# Voltage drop along the supply line of an emissive panel

A supply line that feeds $N$ pixels, each drawing a current $I$, through segments of resistance $r$ has its greatest voltage drop at the far end when it is fed from one side. That drop is $rIN(N+1)/2$. Feeding both ends at the same voltage moves the greatest drop to the middle and, for large $N$, lowers it to about $rIN^2/8$, one quarter as much.

This page solves a line of two pixels in closed form and compares it with a line of any length. With leads of half a segment's resistance, the two-pixel circuit gives the factor of one quarter without a limit being taken. With rescaled parameters it also reproduces the greatest drops of every line with an even number of pixels.

## Premises and conventions

**Line.** The pixels are attached at nodes $k=1,\dots,N$, numbered from left to right. Neighbouring nodes are joined by an ohmic segment of resistance $r>0$. A lead of resistance $R>0$ joins node 1 to the left feed.

**Feeds.** A feed is an ideal voltage source at the potential $V_0$. With *one-end feeding*, nothing is connected beyond node $N$. With *two-end feeding*, a second lead of the same resistance $R$ joins node $N$ to a second feed, also at $V_0$.

**Pixels.** A pixel, meaning a light-emitting diode together with its drive transistor, is treated as an ideal sink of steady current. It takes $I>0$ from the line and passes it to a return electrode of uniform potential. This current is taken to be independent of the node voltage as long as the node lies no more than a headroom $H$ below $V_0$. The formulas below hold when every node meets this condition.

**Signs.** The drop at node $k$ is $d_k=V_0-V_k$, where $V_k$ is the node potential. A current in a segment is positive when it flows to the right, so the segment from node $k$ to node $k+1$ carries $(d_{k+1}-d_k)/r$. The greatest drop on the line is called $D_{\mathrm{one}}$ with one feed and $D_{\mathrm{two}}$ with two. Their ratio is

$$q=\frac{D_{\mathrm{two}}}{D_{\mathrm{one}}}.$$

Two choices of lead have their own names:

- **Full-segment leads**, $R=r$. The line consists of $N$ equal resistors with one feed and $N+1$ with two. This is the convention of the formula $rIN(N+1)/2$.
- **Half-segment leads**, $R=r/2$. Each pixel sits at the centre of a cell of resistance $r$, and the feeds sit at the outer edges of the end cells.

## The smallest model: two pixels

A single pixel has the drop $RI$ with one feed. With two feeds its two leads are in parallel and the drop is $RI/2$. The ratio is $1/2$ for every $R$, so a model that gives one quarter needs at least two pixels.

### One feed

With $N=2$ the lead carries the current of both pixels, $2I$. The segment between the pixels carries the current $I$ of the second. Ohm's law gives

$$d_1=2RI,\qquad d_2=d_1+rI,\qquad D_{\mathrm{one}}=(2R+r)I. \tag{1}$$

### Two feeds

The left feed delivers $d_1/R$ to node 1 and the right feed delivers $d_2/R$ to node 2. Kirchhoff's current law at the two nodes reads

$$\frac{d_1}{R}-\frac{d_2-d_1}{r}=I,\qquad \frac{d_2}{R}+\frac{d_2-d_1}{r}=I. \tag{2}$$

Subtracting the first equation from the second gives $(d_2-d_1)(1/R+2/r)=0$. The two drops are therefore equal and the middle segment carries no current. Each feed supplies the pixel next to it:

$$d_1=d_2=D_{\mathrm{two}}=RI. \tag{3}$$

### The ratio

Equations (1) and (3) give

$$q=\frac{R}{2R+r}. \tag{4}$$

The ratio rises from 0 towards $1/2$ as $R/r$ grows. The two named choices of lead give these values:

| Leads | $D_{\mathrm{one}}$ | $D_{\mathrm{two}}$ | $q$ |
|---|---|---|---|
| $R=r$ | $3rI$ | $rI$ | $1/3$ |
| $R=r/2$ | $2rI$ | $rI/2$ | $1/4$ |

In the first row, $3rI$ is the value of $rIN(N+1)/2$ at $N=2$. In the second row, $rI/2$ is the value of $rIN^2/8$ at $N=2$, and the ratio is one quarter.

The quarter is a product of two halves. Write Eq. (1) as $D_{\mathrm{one}}=2I\,(R+r/2)$: the current of the feed, times the mean resistance between the feed and the pixels it supplies. Equation (3) has the same form, with current $I$ and resistance $R$. The second feed halves the current per feed for any $R$. It also lowers the mean resistance from $R+r/2$ to $R$, which is a second halving when $R=r/2$.

### Unequal pixel currents

Let the two pixels draw currents $I_1$ and $I_2$. With one feed the lead carries $I_1+I_2$ and the segment carries $I_2$, so

$$\begin{pmatrix}d_1\\ d_2\end{pmatrix}=\begin{pmatrix}R&R\\ R&R+r\end{pmatrix}\begin{pmatrix}I_1\\ I_2\end{pmatrix}. \tag{5}$$

With two feeds, put $I_1$ and $I_2$ on the right-hand sides of Eq. (2) and invert:

$$\begin{pmatrix}d_1\\ d_2\end{pmatrix}=\frac{R}{2R+r}\begin{pmatrix}R+r&R\\ R&R+r\end{pmatrix}\begin{pmatrix}I_1\\ I_2\end{pmatrix}. \tag{6}$$

All entries of both matrices are positive. Among images with pixel currents between 0 and $I$, the fully lit one therefore gives the greatest drop at both nodes.

The gain from the second feed depends on the image. By Eqs. (5) and (6), the second feed multiplies $d_2$ by $R/(2R+r)$ for any currents. The difference $d_2-d_1$ is $rI_2$ with one feed and $Rr(I_2-I_1)/(2R+r)$ with two. For $I_2\ge I_1$, node 2 therefore has the greatest drop in both cases, and Eq. (4) holds, giving $1/4$ for half-segment leads. For $I_1>I_2$, the greatest drop with two feeds lies at node 1 and the ratio is larger. If pixel 1 is lit and pixel 2 is dark, the greatest drop is $RI_1$ with one feed and $R(R+r)I_1/(2R+r)$ with two. For half-segment leads the ratio is then $3/4$.

## Three pixels: a pixel at the centre

Three pixels make the shortest line in which a segment between pixels carries current under two-end feeding with equal loads. With one feed, the lead and the two segments carry $3I$, $2I$ and $I$, and

$$(d_1,d_2,d_3)=I\,(3R,\;3R+2r,\;3R+3r). \tag{7}$$

With two feeds, mirror symmetry makes each feed deliver $3I/2$. Each outer pixel takes $I$, and the remaining $I/2$ from each side goes to the central pixel:

$$(d_1,d_2,d_3)=\frac{I}{2}\,(3R,\;3R+r,\;3R). \tag{8}$$

For full-segment leads the drops are $(3,5,6)\,rI$ and $(3/2,\,2,\,3/2)\,rI$, so $q=1/3$ as for two pixels. For half-segment leads the greatest drops are $9rI/2$ and $5rI/4$, so $q=5/18$.

Both profiles have the second difference $d_1-2d_2+d_3=-rI$, which is the current law at the central node. The pixel current fixes the curvature of the profile, and the feeds fix its slope and offset.

## A line of any length

Let $J$ be the current that enters through the left lead, so that $d_1=RJ$. After $j$ pixels have taken their share, the segment from node $j$ to node $j+1$ carries $J-jI$. Adding the drops across the segments gives

$$d_k=RJ+r\sum_{j=1}^{k-1}(J-jI)=RJ+r(k-1)J-\frac{rI}{2}k(k-1). \tag{9}$$

The condition at the right end determines $J$.

### One feed

All current enters on the left, so $J=NI$ and

$$d_k=NRI+\frac{rI}{2}(k-1)(2N-k). \tag{10}$$

Every segment carries a positive current. The drop thus grows with $k$ and is greatest at node $N$:

$$D_{\mathrm{one}}=NRI+\frac{rI}{2}N(N-1). \tag{11}$$

### Two feeds

The right feed supplies the remainder $NI-J$, so $d_N=R(NI-J)$. Equate this to Eq. (9) at $k=N$, and write $R_{\mathrm{tot}}=2R+(N-1)r$ for the resistance from feed to feed. The result is $R_{\mathrm{tot}}J=R_{\mathrm{tot}}NI/2$. Hence $J=NI/2$ and

$$d_k=\frac{NRI}{2}+\frac{rI}{2}(k-1)(N-k). \tag{12}$$

The factors $k-1$ and $N-k$ have the fixed sum $N-1$, so their product is greatest when they are as nearly equal as whole numbers allow. For odd $N$ this happens at $k=(N+1)/2$, where the product is $(N-1)^2/4$. For even $N$ it happens at $k=N/2$ and $k=N/2+1$, where the product is $N(N-2)/4$. With $\epsilon=0$ for even $N$ and $\epsilon=1$ for odd $N$, the two cases combine into

$$D_{\mathrm{two}}=\frac{NRI}{2}+\frac{rI}{8}\left[N(N-2)+\epsilon\right]. \tag{13}$$

At $N=2$, Eqs. (11) and (13) return Eqs. (1) and (3). At $N=3$, the profiles (10) and (12) return Eqs. (7) and (8).

### Comparison with the large-$N$ statement

Inserting the two named leads into Eqs. (11) and (13) gives:

| Leads | $D_{\mathrm{one}}$ | $D_{\mathrm{two}}$, even $N$ | $D_{\mathrm{two}}$, odd $N$ |
|---|---|---|---|
| $R=r$ | $rIN(N+1)/2$ | $rIN(N+2)/8$ | $rI(N+1)^2/8$ |
| $R=r/2$ | $rIN^2/2$ | $rIN^2/8$ | $rI(N^2+1)/8$ |

With full-segment leads, the one-end formula $rIN(N+1)/2$ holds for every $N$. The two-end drop exceeds $rIN^2/8$ by the fraction $(2N+\epsilon)/N^2$, which vanishes as $N$ grows.

For any lead, subtracting a quarter of Eq. (11) from Eq. (13) leaves $I[N(2R-r)+\epsilon r]/8$. Dividing by $D_{\mathrm{one}}=NIR_{\mathrm{tot}}/2$ gives

$$q=\frac14+\frac{N(2R-r)+\epsilon r}{4N\,[2R+(N-1)r]}. \tag{14}$$

Three consequences follow.

1. With half-segment leads and even $N$, the second term is zero. The ratio $1/4$ of the two-pixel model holds at every even length.
2. With full-segment leads, the second term is $1/[4(N+1)]$ for even $N$ and $1/(4N)$ for odd $N$. The ratio approaches $1/4$ from above.
3. For any fixed $R/r$, the ratio tends to $1/4$ as $N\to\infty$.

If the lead resistance instead grows with the line, so that $\lambda=R/(Nr)$ stays fixed, the limit is

$$q\to\frac{1+4\lambda}{4(1+2\lambda)}. \tag{15}$$

This runs from $1/4$ at small $\lambda$ to $1/2$ at large $\lambda$, because the second feed halves the drop in the lead and quarters the drop along the pixels. A long line thus reaches the factor of one quarter under the condition $R\ll Nr$.

How long must a line be before the second feed cuts its greatest drop to one quarter? The plot shows $q$ from Eq. (14) against $N$ for five fixed values of $R/r$, with smooth curves drawn through the values at even $N$. Half-segment leads give $1/4$ from two pixels on and smaller leads approach it from below, while leads with $R\gg r$ start near $1/2$ and have fallen halfway to $1/4$ at $N\approx2R/r$.

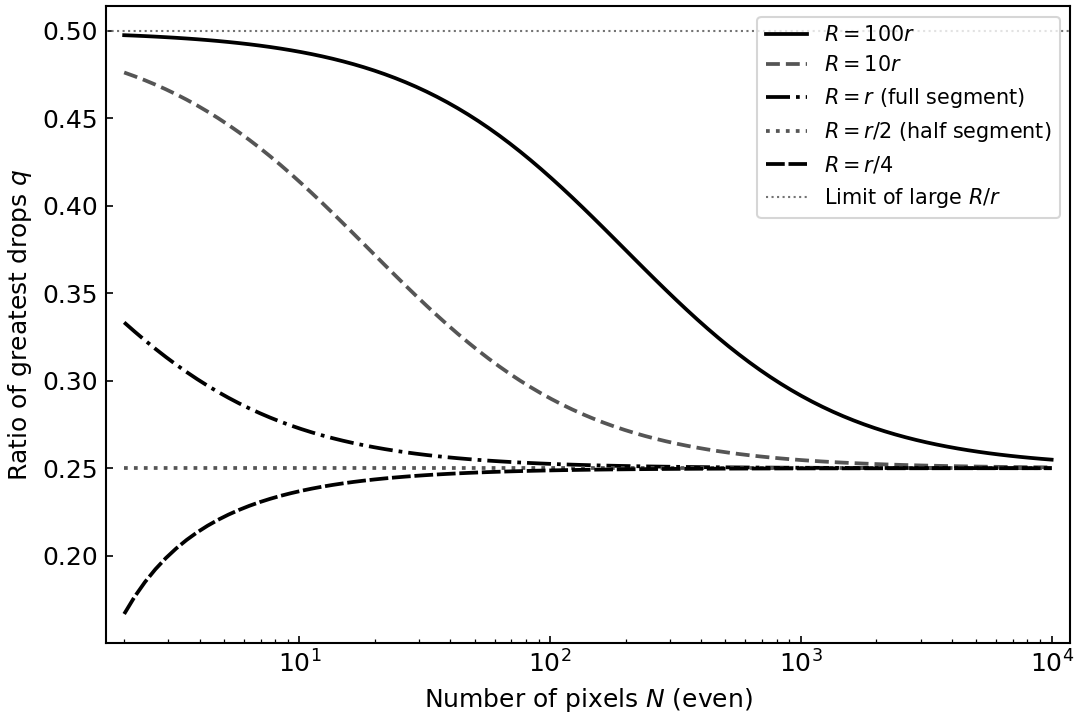

## Why two pixels suffice for an even line

Let $s_k=R+(k-1)r$ be the resistance between the left feed and node $k$. With one feed, the current of pixel $k$ flows through this resistance and adds $Is_k$ to the drop at the far end. With two feeds and even $N$, the middle segment carries $J-NI/2=0$, so the left half behaves as a line of $N/2$ pixels fed from one end. Therefore

$$D_{\mathrm{one}}=I\sum_{k=1}^{N}s_k,\qquad D_{\mathrm{two}}=I\sum_{k=1}^{N/2}s_k. \tag{16}$$

Neither sum changes when the pixels of each half are replaced by one sink that draws their total current and sits at their mean value of $s_k$. The mean over the left half is $R+(N-2)r/4$. The mean over the right half is larger by $Nr/2$. The replacement is a two-pixel circuit with the parameters

$$I'=\frac{NI}{2},\qquad R'=R+\frac{(N-2)r}{4},\qquad r'=\frac{Nr}{2}. \tag{17}$$

Putting these into Eqs. (1) and (3) gives

$$(2R'+r')I'=NRI+\frac{rI}{2}N(N-1),\qquad R'I'=\frac{NRI}{2}+\frac{rI}{8}N(N-2),$$

which are Eqs. (11) and (13) for even $N$. The lead-to-segment ratio of the equivalent circuit is

$$\frac{R'}{r'}=\frac12+\frac{2R-r}{Nr}. \tag{18}$$

At fixed $R/r$ this tends to $1/2$ as $N$ grows. A long even line thus reduces to the two-pixel model with half-segment leads, for which Eq. (4) gives one quarter. Equation (17) also accounts for the square of $N$: the current $I'$ and the resistance $r'$ are each proportional to $N$, and the drop contains their product.

## Feeds at unequal voltages

Let the right feed lie at $V_0-\delta$, with $\delta\ge0$, and keep measuring drops from $V_0$. The end condition becomes $d_N=\delta+R(NI-J)$. Equation (9) then gives

$$J=\frac{NI}{2}+\frac{\delta}{R_{\mathrm{tot}}},\qquad d_k=\frac{NRI}{2}+\frac{rI}{2}(k-1)(N-k)+\delta\,\frac{s_k}{R_{\mathrm{tot}}}. \tag{19}$$

The fraction $s_k/R_{\mathrm{tot}}$ is below 1 at every node. It is at least $1/2$ at the central node of an odd line and at the right-hand central node of an even line. The greatest drop therefore lies between $D_{\mathrm{two}}+\delta/2$ and $D_{\mathrm{two}}+\delta$, where $D_{\mathrm{two}}$ is the equal-voltage value of Eq. (13).

At $\delta=NIR_{\mathrm{tot}}/2=D_{\mathrm{one}}$, the left feed carries the whole current $NI$. The right feed then delivers nothing, and the profile is that of one-end feeding. For smaller $\delta$, the drop grows to the right as long as the segment current $J-kI$ is positive. It is greatest at the node $k^*=\lfloor J/I\rfloor+1$, where $\lfloor x\rfloor$ is the greatest whole number not above $x$.

## Numbers for a model line

The example is a model metal line that stands in for a thin silver supply line in a flexible organic-LED panel. All parameters in the following table are assumed, so the results belong to the model and are not measured properties of silver or of a panel.

| Assumed parameter | Value |
|---|---|
| Resistivity $\rho$ | 3 × 10⁻⁸ Ω·m |
| Line thickness $t$ | 100 nm |
| Line width $w$ | 10 µm |
| Pixel pitch $p$ | 100 µm |
| Pixel current $I$ | 200 nA |
| Headroom $H$ | 0.5 V |

For a uniform current density over the cross-section, the segment resistance is $r=\rho p/(wt)$, which is 3 Ω. The voltage scale $rI$ is 0.600 µV.

### From two pixels to a full line

With half-segment leads, the two-pixel model drops 1.20 µV with one feed and 0.300 µV with two, in the ratio $1/4$. With full-segment leads, Eqs. (11) and (13) give:

| $N$ | $D_{\mathrm{one}}$ | $D_{\mathrm{two}}$ | $rIN^2/8$ | $q$ |
|---|---|---|---|---|
| 2 | 1.80 µV | 0.600 µV | 0.300 µV | 0.3333 |
| 3 | 3.60 µV | 1.20 µV | 0.675 µV | 0.3333 |
| 10 | 33 µV | 9 µV | 7.50 µV | 0.2727 |
| 100 | 3.03 mV | 0.765 mV | 0.750 mV | 0.2525 |
| 1000 | 300.3 mV | 75.15 mV | 75.00 mV | 0.2502 |

Every drop in the table is below the headroom, so the premise of constant pixel current is met. The last row describes a line of length $Np$ equal to 100 mm. Its two-end drop exceeds $rIN^2/8$ by 0.20 %.

For this line, Eq. (17) gives an equivalent two-pixel circuit with sinks of 100 µA, leads of 751.5 Ω and a middle segment of 1500 Ω. The two-pixel formulas (1) and (3) return 300.3 mV and 75.15 mV, in agreement with the last row.

### Width and length

Both drops are multiplied by a common factor when $r$ and $R$ are multiplied by that factor. Any uniform change of resistivity or cross-section that includes the leads therefore leaves $q$ unchanged. With full-segment leads the drops are proportional to $1/w$. The line of 1000 pixels, fed at both ends, can thus be narrowed to the width $qw$, or 2.50 µm, before its greatest drop equals that of the original line fed at one end.

The headroom limits the number of pixels. Put $\eta=H/(rI)$ and keep full-segment leads. With one feed, the condition $N(N+1)/2\le\eta$ allows at most

$$N_{\mathrm{one}}=\left\lfloor\frac{\sqrt{1+8\eta}-1}{2}\right\rfloor$$

pixels. With two feeds, an even line of $2m$ pixels drops $rIm(m+1)/2$, the same as a line of $m$ pixels with one feed. An odd line of $2m-1$ pixels drops $rIm^2/2$. The greatest allowed number is therefore

$$N_{\mathrm{two}}=\max\left(2N_{\mathrm{one}},\;2\left\lfloor\sqrt{2\eta}\right\rfloor-1\right).$$

The model gives 1290 pixels with one feed and 2580 with two, or lengths of 129 mm and 258 mm. At the same headroom, the second feed doubles the length of the model line.

### Resistive leads and mismatched feeds

Give the line of 1000 pixels an assumed lead resistance of 300 Ω, so that $\lambda$ is 0.100. The greatest drops become 359.7 mV with one feed and 104.8 mV with two, both within the headroom. Their ratio is 0.2915, compared with 0.2917 from the limit (15).

Return to full-segment leads and set the right feed 20 mV below the left. By Eq. (19), the left feed now delivers 106.7 µA of the total 200 µA. The greatest drop moves to node 534 and rises from 75.15 mV to 85.48 mV, inside the bounds of 85.15 mV and 95.15 mV derived above. Its ratio to the one-end drop is 0.285, compared with 0.250 for feeds at equal voltage.